# The O₂ reference correction and the titanium vacancy

**Conventions.** $E(\cdot)$ is a computed static total energy: per formula unit for a crystal, per atom for a metal M, per molecule for O₂. The computed O₂ energy is too low by $\delta$, so the corrected one is $E^{c}(\mathrm{O_2})=E(\mathrm{O_2})+\delta$, with $\delta>0$. The premise throughout is that this is the one error to repair: energies of metals, oxides and defect supercells stay as computed. A superscript $c$ marks corrected quantities. Formation enthalpies are per formula unit, with thermal and zero-point parts removed and the pressure–volume term dropped:

$$\Delta H=E(\mathrm{M}_x\mathrm{O}_y)-xE(\mathrm{M})-\tfrac{y}{2}E(\mathrm{O_2}).$$

## Problem 1: From the molecule to the oxide

*By how much does the O₂ error falsify the formation enthalpy of $\mathrm{M}_x\mathrm{O}_y$?*

**Solution**

**Student:** O₂ is too low, so the oxide comes out too stable, doesn't it?

**Lecturer:** Look at the sign in front of $E(\mathrm{O_2})$. The molecule is a reactant. Replace its energy by the corrected one:

$$\Delta H^{c}=\Delta H-\tfrac{y}{2}\delta .$$

The uncorrected enthalpy is therefore too high by $y\delta/2$. A reactant that lies too low makes the reaction release too little energy, and the oxide looks too weakly bound.

**Student:** And $x$ drops out?

**Lecturer:** Yes, because the metal energy carries no error by premise. The error counts oxygen atoms, $\delta/2$ for each.

## Problem 2: Finding δ from a set of oxides

*For oxides $k$ with $y_k$ oxygen atoms per formula unit, let $d_k=\Delta H_k^{\rm calc}-\Delta H_k^{\rm exp}$. Find the $\delta$ that minimises the sum of squared deviations per formula unit. Evaluate it for the four model oxides below, whose enthalpies are all assumed.*

| Model oxide | $y_k$ | $-\Delta H_k^{\rm calc}$ (eV) | $-\Delta H_k^{\rm exp}$ (eV) | $d_k$ (eV) |
|---|---|---|---|---|
| A₂O | 1 | 3.65 | 4.30 | 0.65 |
| BO | 1 | 5.52 | 6.25 | 0.73 |
| DO₂ | 2 | 8.10 | 9.40 | 1.30 |
| G₂O₃ | 3 | 14.82 | 16.90 | 2.08 |

**Solution**

**Lecturer:** Problem 1 predicts $d_k=b\,y_k$ with slope $b=\delta/2$. Minimise $S(b)=\sum_k(d_k-b\,y_k)^2$:

$$\frac{dS}{db}=-2\sum_k y_k(d_k-b\,y_k)=0
\quad\Rightarrow\quad
\frac{\delta}{2}=\frac{\sum_k y_k\,d_k}{\sum_k y_k^2}.$$

The second derivative, $2\sum_k y_k^2$, is positive, so this is the minimum.

**Student:** I would fit a line with an intercept. You've forced yours through the origin.

**Lecturer:** The premise forces it. A compound with $y=0$ has no O₂ in its formation reaction, so the O₂ error contributes nothing there. An intercept would describe a different error.

For the table, $\sum_k y_k^2=15$ and $\sum_k y_kd_k=$ 10.2 eV. Hence $\delta/2=$ 0.681 eV and $\delta=$ 1.36 eV.

**Student:** But the points don't lie on the line.

**Lecturer:** One parameter can't absorb everything. The sum of squares falls from 6.97 eV² to 0.0086 eV². What remains is the part of the assumed deviations that isn't proportional to $y_k$.

## Problem 3: The window of the oxygen chemical potential

*$\mathrm{M}_x\mathrm{O}_y$ is in equilibrium with its atomic reservoirs. Find the allowed range of $\mu_{\rm O}$ between O₂ and metal M, and its change under the correction. Then let a suboxide $\mathrm{M}_u\mathrm{O}_v$, with $v/u<y/x$, set the lower end.*

**Solution**

**Lecturer:** Equilibrium with the oxide fixes one combination, and the absence of O₂ and metal precipitation gives two bounds:

$$x\mu_{\rm M}+y\mu_{\rm O}=E(\mathrm{M}_x\mathrm{O}_y),\qquad \mu_{\rm O}\le\tfrac12E(\mathrm{O_2}),\qquad \mu_{\rm M}\le E(\mathrm{M}).$$

Insert the metal bound into the equality:

$$\frac{E(\mathrm{M}_x\mathrm{O}_y)-xE(\mathrm{M})}{y}\;\le\;\mu_{\rm O}\;\le\;\tfrac12E(\mathrm{O_2}).$$

The width is $w=-\Delta H/y$, which is positive for $\Delta H<0$. With Problem 1,

$$w^{c}=-\frac{\Delta H^{c}}{y}=w+\frac{\delta}{2}.$$

**Student:** When I plot against $\Delta\mu_{\rm O}=\mu_{\rm O}-\frac12E(\mathrm{O_2})$, the top stays at zero and the bottom moves down. You say the top moves.

**Lecturer:** Both pictures show the same widening. On the absolute scale the O-rich end rises by $\delta/2$ and the metal-rich end stays. Your axis has its zero tied to O₂, so it rises with the O-rich end.

**Student:** And if a suboxide forms before the metal does?

**Lecturer:** Then $u\mu_{\rm M}+v\mu_{\rm O}\le E(\mathrm{M}_u\mathrm{O}_v)$ is the tighter bound. Eliminate $\mu_{\rm M}$, using $uy-xv>0$:

$$\mu_{\rm O}\ge\frac{u\,E(\mathrm{M}_x\mathrm{O}_y)-x\,E(\mathrm{M}_u\mathrm{O}_v)}{uy-xv}.$$

No O₂ energy appears here either. The lower end stays fixed, and the window again widens by $\delta/2$.

## Problem 4: Both vacancies, at both ends

*At fixed Fermi level, find the change of the formation energies of $V_{\rm O}$ and $V_{\rm M}$ at the O-rich and metal-rich limits, and in between.*

**Solution**

**Lecturer:** For a vacancy of species X in charge state $q$, with the Fermi level $E_{\rm F}$ measured from the valence-band maximum,

$$E_f(V_{\rm X}^q)=A_{\rm X}^q+\mu_{\rm X}+qE_{\rm F}.$$

$A_{\rm X}^q$ collects the supercell energy difference, the band-edge term and the finite-size correction. None of them contains O₂. The removed atom goes to its reservoir, hence $+\mu_{\rm X}$.

At the O-rich limit,

$$\mu_{\rm O}=\tfrac12E(\mathrm{O_2}),\qquad \mu_{\rm M}=\frac{1}{x}\Big[E(\mathrm{M}_x\mathrm{O}_y)-\tfrac{y}{2}E(\mathrm{O_2})\Big].$$

Raising $E(\mathrm{O_2})$ by $\delta$ gives

$$\Delta E_f(V_{\rm O})=+\frac{\delta}{2},\qquad \Delta E_f(V_{\rm M})=-\frac{y\,\delta}{2x}.$$

At the metal-rich limit Problem 3 gave both potentials without O₂, so both changes are zero.

**Student:** Why should a metal vacancy care about O₂? No oxygen atom was removed.

**Lecturer:** The metal atom's reservoir is the oxide in contact with O₂. Adding a metal atom to that reservoir forms $1/x$ formula units of oxide and consumes $y/x$ oxygen atoms. Their energy is what you correct.

**Student:** Then what do I do in the middle of the window?

**Lecturer:** Say what you hold fixed. Go a fraction $\lambda$ of the way from the metal-rich end to the O-rich end, and keep $\lambda$. Then $\mu_{\rm O}$ rises by $\lambda\delta/2$, and

$$\Delta E_f(V_{\rm O})=\lambda\frac{\delta}{2},\qquad \Delta E_f(V_{\rm M})=-\lambda\frac{y\,\delta}{2x}.$$

If you instead keep temperature and O₂ pressure, you keep $\Delta\mu_{\rm O}$, because the thermal part of the gas's free energy is counted from its static energy. Then the full O-rich shifts apply at every $\Delta\mu_{\rm O}$ inside both windows.

## Problem 5: What the correction cannot change

*Show that charge transition levels are unaffected, and that so is the energy of a charge-neutral set of $x$ metal and $y$ oxygen vacancies, isolated from one another.*

**Solution**

**Lecturer:** The level between charge states $q$ and $q'$ is the $E_{\rm F}$ at which their formation energies agree:

$$\varepsilon(q/q')=\frac{A_{\rm X}^{q}-A_{\rm X}^{q'}}{q'-q}.$$

The chemical potential has cancelled, and $\delta$ with it.

For the neutral set the Fermi-level terms cancel, and the potentials enter as $x\mu_{\rm M}+y\mu_{\rm O}=E(\mathrm{M}_x\mathrm{O}_y)$. The shifts confirm it:

$$x\Big(-\frac{y\,\delta}{2x}\Big)+y\,\frac{\delta}{2}=0.$$

**Student:** So if my code changes that sum, I've applied the correction inconsistently.

**Lecturer:** Under our premise, yes. For instance, you may have corrected $\mu_{\rm O}$ and kept the old $\mu_{\rm M}$.

## Problem 6: The titanium vacancy in rutile TiO₂

*Apply the correction of Problem 2 to $V_{\rm Ti}^{4-}$. Assume an uncorrected $\Delta H$ of −8.4 eV for TiO₂, and an uncorrected O-rich formation energy of 9.0 eV at $E_{\rm F}=0$. Place $E_{\rm F}$ at mid-gap, also an assumption. Find the formation energy at both limits, with Ti metal at the metal-rich one, and the O-rich vacancy density at 1200 K.*

*Compiled values: $a=$ 4.59308 Å and $c=$ 2.95889 Å (295 K; Burdett 1987); band gap 3.05 eV (electrical transport, temperature not stated; Jiangang He 2017).*

**Solution**

**Lecturer:** Here $x=1$ and $y=2$, so the O-rich shift of $V_{\rm Ti}$ is $-y\delta/(2x)=-\delta$. The window widens from 4.20 eV to 4.88 eV.

At mid-gap the charge term is $-4E_{\rm F}=$ −6.10 eV. Between the O-rich and Ti-rich limits $\mu_{\rm Ti}$ rises by $-\Delta H$, which is itself corrected:

| $E_f(V_{\rm Ti}^{4-})$ at mid-gap | Uncorrected (eV) | Corrected (eV) |
|---|---|---|
| O-rich | 2.90 | 1.54 |
| Ti-rich | 11.30 | 11.30 |

The Ti-rich row doesn't move: the lower starting point and the longer climb compensate.

The plot below shows both formation energies against the fraction $\lambda$ of Problem 4, with $E_{\rm F}$ held at mid-gap, 1.52 eV above the valence-band maximum. The lines start together at the Ti-rich end and separate in proportion to $\lambda$, until the corrected one lies lower by the full $\delta=$ 1.36 eV at the O-rich end.

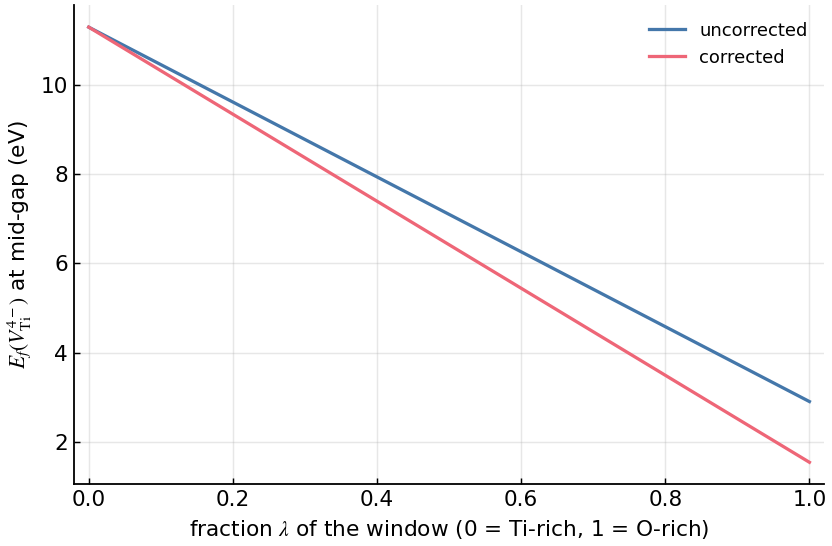

**Student:** It's one number in one row. Does it matter?

**Lecturer:** Put it in an exponent. Take dilute, non-interacting vacancies with one configuration per site and no vibrational formation entropy. Their density is

$$n=N\exp\!\Big(-\frac{E_f}{k_{\rm B}T}\Big),\qquad N=\frac{2}{a^2c},$$

since the rutile cell holds two Ti sites. The lattice constants give $N=$ 3.20 × 10²² cm⁻³. Without the correction $n=$ 2.12 × 10¹⁰ cm⁻³, and with it $n=$ 1.12 × 10¹⁶ cm⁻³. The ratio is $\exp(\delta/k_{\rm B}T)=$ 5.28 × 10⁵.

**Student:** But you evaluated at $\Delta\mu_{\rm O}=0$. My furnace has some other oxygen pressure.

**Lecturer:** Then both densities acquire the same factor $\exp(2\Delta\mu_{\rm O}/k_{\rm B}T)$, as long as $E_{\rm F}$ is held and the vacancies stay dilute. The ratio survives.

**Student:** So this is the vacancy density of rutile?

**Lecturer:** It's the density of our model, since the starting energy, the Fermi level and the enthalpies behind $\delta$ were assumed. What carries over to any calculation of TiO₂ under the same premise is the rule for fixed $E_{\rm F}$: at the O-rich limit, the formation energy of $V_{\rm Ti}$ falls by $\delta$ and that of $V_{\rm O}$ rises by $\delta/2$; at the Ti-rich limit neither moves; and the $\mu_{\rm O}$ window grows by $\delta/2$.